\section*{Precharge and equalisation of a bit-line pair: limits and scaling}

\subsection*{1. Model and modes}

Premises:
\begin{itemize}
\item Each bit line is one node with capacitance $C$ to ground. There is no capacitance between the lines.
\item From $t=0$ a constant resistance $R_p$ joins each line to the supply $V_{DD}$, and a constant resistance $R_e$ joins the two lines.
\item Write drivers and cells carry no current for $t>0$.
\item At $t=0$ line 1 is at $V_{DD}$ and line 2 is lower by $V_0$. A full-swing write has $V_0=V_{DD}$.
\end{itemize}

Let $x_i=V_{DD}-V_i$ be the deficit of line $i$. Kirchhoff's current law gives
\begin{equation}
C\dot x_1=-\frac{x_1}{R_p}-\frac{x_1-x_2}{R_e},\qquad
C\dot x_2=-\frac{x_2}{R_p}-\frac{x_2-x_1}{R_e}.
\end{equation}
Take the difference $d=x_2-x_1=V_1-V_2$ and the common-mode deficit $u=(x_1+x_2)/2$. Subtracting and adding the two equations decouples them:
\begin{equation}
\dot d=-\frac{d}{\tau_d},\quad \tau_d=\frac{C}{1/R_p+2/R_e};\qquad
\dot u=-\frac{u}{\tau_c},\quad \tau_c=R_pC.
\end{equation}
The equaliser current enters the two lines with opposite signs. It therefore counts twice in $d$ and cancels in $u$.

The initial values are $d(0)=V_0$ and $u(0)=V_0/2$. Let $\varepsilon<V_0$ be the allowed difference and $\varepsilon_c<V_0/2$ the allowed common-mode deficit. The times to reach them are
\begin{equation}
t_d=\tau_d L_d,\quad L_d=\ln\frac{V_0}{\varepsilon};\qquad
t_c=\tau_c L_c,\quad L_c=\ln\frac{V_0}{2\varepsilon_c}.
\end{equation}
Both modes decay monotonically, so both conditions hold from
\begin{equation}
t_{\rm rec}=\max(t_d,t_c)
\end{equation}
onwards.

\subsection*{2. Dimensional analysis}

The six quantities $t_d,C,R_p,R_e,V_0,\varepsilon$ are built from three independent dimensions: time, resistance and voltage. Three groups remain:
\begin{equation}
\frac{t_d}{R_pC}=g(\rho)\,\ln\frac{V_0}{\varepsilon},\qquad
\rho=\frac{R_e}{R_p},\qquad g(\rho)=\frac{\rho}{\rho+2}.
\end{equation}
Consequences:
\begin{itemize}
\item $C$ multiplies $t_d$ and $t_c$ alike. It sets the time scale and has no crossover.
\item Voltages enter through ratios. Scaling $V_0,\varepsilon,\varepsilon_c$ by one factor changes no time.
\item The logarithmic sensitivities of $\tau_d$ are
\begin{equation}
\frac{\partial\ln\tau_d}{\partial\ln R_e}=\frac{2}{\rho+2},\qquad
\frac{\partial\ln\tau_d}{\partial\ln R_p}=\frac{\rho}{\rho+2}.
\end{equation}
They sum to 1 and are equal at $\rho=2$.
\end{itemize}

\subsection*{3. Regimes of the resistances}

\textbf{Strong equaliser, $\rho\to0$} (small $R_e$ or large $R_p$). Expand $g=(\rho/2)/(1+\rho/2)$:
\begin{equation}
\tau_d=\frac{R_eC}{2}\left[1-\frac{R_e}{2R_p}+O(\rho^2)\right].
\end{equation}

\textbf{Weak equaliser, $\rho\to\infty$} (large $R_e$ or small $R_p$). Expand $g=1/(1+2/\rho)$:
\begin{equation}
\tau_d=R_pC\left[1-\frac{2R_p}{R_e}+O(\rho^{-2})\right].
\end{equation}

\textbf{Crossover.} The leading forms $R_eC/2$ and $R_pC$ meet at $R_e=2R_p$. There $\tau_d=R_pC/2$, half of either form.

\textbf{Error of the leading forms.} Dividing each by $\tau_d$ gives $1+\rho/2$ and $1+2/\rho$. A relative excess of at most $\delta$ thus requires $\rho\le2\delta$ or $\rho\ge2/\delta$ respectively.

\subsection*{4. Regimes of the voltages}

\textbf{Residue close to the initial difference.} With $y=1-\varepsilon/V_0\to0$,
\begin{equation}
t_d=\tau_d\left[y+\frac{y^2}{2}+O(y^3)\right].
\end{equation}

\textbf{Small residue, or large $V_0$.} The logarithm grows without bound, and each halving of $\varepsilon$ adds $\tau_d\ln2$. The sensitivity $\partial\ln t_d/\partial\ln(V_0/\varepsilon)=1/L_d$ tends to zero.

\textbf{Crossover.} The sensitivity equals 1 at $L_d=1$, where $\varepsilon=V_0\exp(-1)$ and $t_d=\tau_d$.

\textbf{Common mode.} With $z=V_0/(2\varepsilon_c)-1\to0$, $t_c=R_pC\,[z-z^2/2+O(z^3)]$. For small $\varepsilon_c$, each halving adds $R_pC\ln2$.

\subsection*{5. Which mode sets the recovery time}

Setting $t_d=t_c$ gives
\begin{equation}
\rho L_d=(\rho+2)L_c .
\end{equation}
If $2\varepsilon_c\le\varepsilon$, then $L_d\le L_c$ and $t_d<t_c$ for every finite $\rho$. If $2\varepsilon_c>\varepsilon$, the crossover is at
\begin{equation}
\rho^*=\frac{2L_c}{L_d-L_c}=\frac{2\ln(V_0/2\varepsilon_c)}{\ln(2\varepsilon_c/\varepsilon)}.
\end{equation}
The common mode governs for $\rho<\rho^*$, the difference for $\rho>\rho^*$. For $2\varepsilon_c>\varepsilon$ the limits are:
\begin{itemize}
\item $R_e\to0$: $t_{\rm rec}=R_pCL_c$. Below $R_e^*=\rho^*R_p$ a smaller $R_e$ no longer shortens recovery.
\item $R_e\to\infty$: $t_{\rm rec}\to R_pCL_d$. An equaliser can shorten recovery by at most the factor $L_d/L_c$.
\item $R_p\to0$: $t_{\rm rec}\to R_pCL_d$. For $R_p>R_p^*=R_e/\rho^*$: $t_{\rm rec}=R_pCL_c$. Both ends are linear in $R_p$, with different slopes.
\end{itemize}
Solving the same equality for each voltage in turn, with the other parameters fixed, gives
\begin{equation}
V_0^*=2\varepsilon_c\left(\frac{2\varepsilon_c}{\varepsilon}\right)^{\rho/2},\quad
\varepsilon^*=V_0\left(\frac{2\varepsilon_c}{V_0}\right)^{1+2/\rho},\quad
\varepsilon_c^*=\frac{V_0}{2}\left(\frac{\varepsilon}{V_0}\right)^{\rho/(\rho+2)}.
\end{equation}

\subsection*{6. SRAM recovery after a full-swing write}

Model column with assumed $C=100\,$fF, assumed $R_p=4\,$k$\Omega$ and assumed $R_e=2\,$k$\Omega$. Specified: $V_0=V_{DD}=0.8\,$V, $\varepsilon=5\,$mV, $\varepsilon_c=20\,$mV. All results below are the model's.

\begin{itemize}
\item $\rho=0.500$, on the strong-equaliser side of $\rho=2$.
\item $\tau_d=80\,$ps. The leading form gives $100\,$ps, and with its first correction $75\,$ps.
\item $\tau_c=400\,$ps.
\item $t_d=406\,$ps and $t_c=1200\,$ps. The common mode sets $t_{\rm rec}$.
\item For $\delta=0.1$, the leading forms of $\tau_d$ serve at $R_e\le0.800\,$k$\Omega$ and $R_e\ge80\,$k$\Omega$.
\item Halving $\varepsilon$ adds $55.5\,$ps to $t_d$ and leaves $t_{\rm rec}$ unchanged. Halving $\varepsilon_c$ adds $277\,$ps to $t_{\rm rec}$.
\end{itemize}

Crossovers between the two modes, one parameter varied at a time:

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Difference governs \\ \hline
$R_e$ & $11.5\,$k$\Omega$ & above \\
$R_p$ & $0.694\,$k$\Omega$ & below \\
$V_0$ & $67.3\,$mV & below \\
$\varepsilon$ & $0.250\,\mu$V & below \\
$\varepsilon_c$ & $145\,$mV & above
\end{tabular}
\end{center}

Scan of $R_e$ with three further assumed values, all else fixed:

\begin{center}
\begin{tabular}{rrrrr}
$R_e$ (k$\Omega$) & $\rho$ & $\tau_d$ (ps) & $t_d$ (ps) & $t_{\rm rec}$ (ps) \\ \hline
$0.500$ & $0.125$ & $23.5$ & $119$ & $1200$ \\
$2$ & $0.500$ & $80$ & $406$ & $1200$ \\
$8$ & $2$ & $200$ & $1020$ & $1200$ \\
$32$ & $8$ & $320$ & $1620$ & $1620$
\end{tabular}
\end{center}

The first three rows lie below $R_e^*$ and share one recovery time. The last lies above it, and there the difference governs. Removing the equaliser gives $t_{\rm rec}=2030\,$ps, longer than the common-mode limit by the factor $L_d/L_c=1.69$.

The recovery time, the upper of the two curves at each $R_e$, stays flat up to $R_e^*$ and then climbs with $t_d$ towards its value without an equaliser. Plotted are $t_d$ and $t_c$ against $R_e$, with $C=100\,$fF, $R_p=4\,$k$\Omega$, $V_0=0.8\,$V, $\varepsilon=5\,$mV and $\varepsilon_c=20\,$mV held fixed.

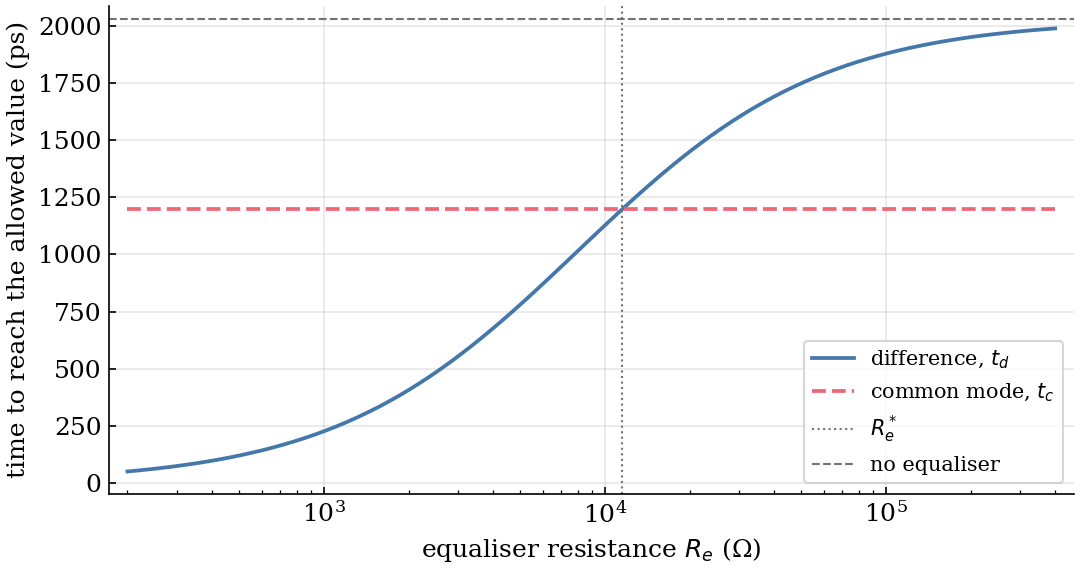

At the chosen $R_e$, halving $R_p$ keeps it above $R_p^*$, so $t_{\rm rec}$ halves to $599\,$ps.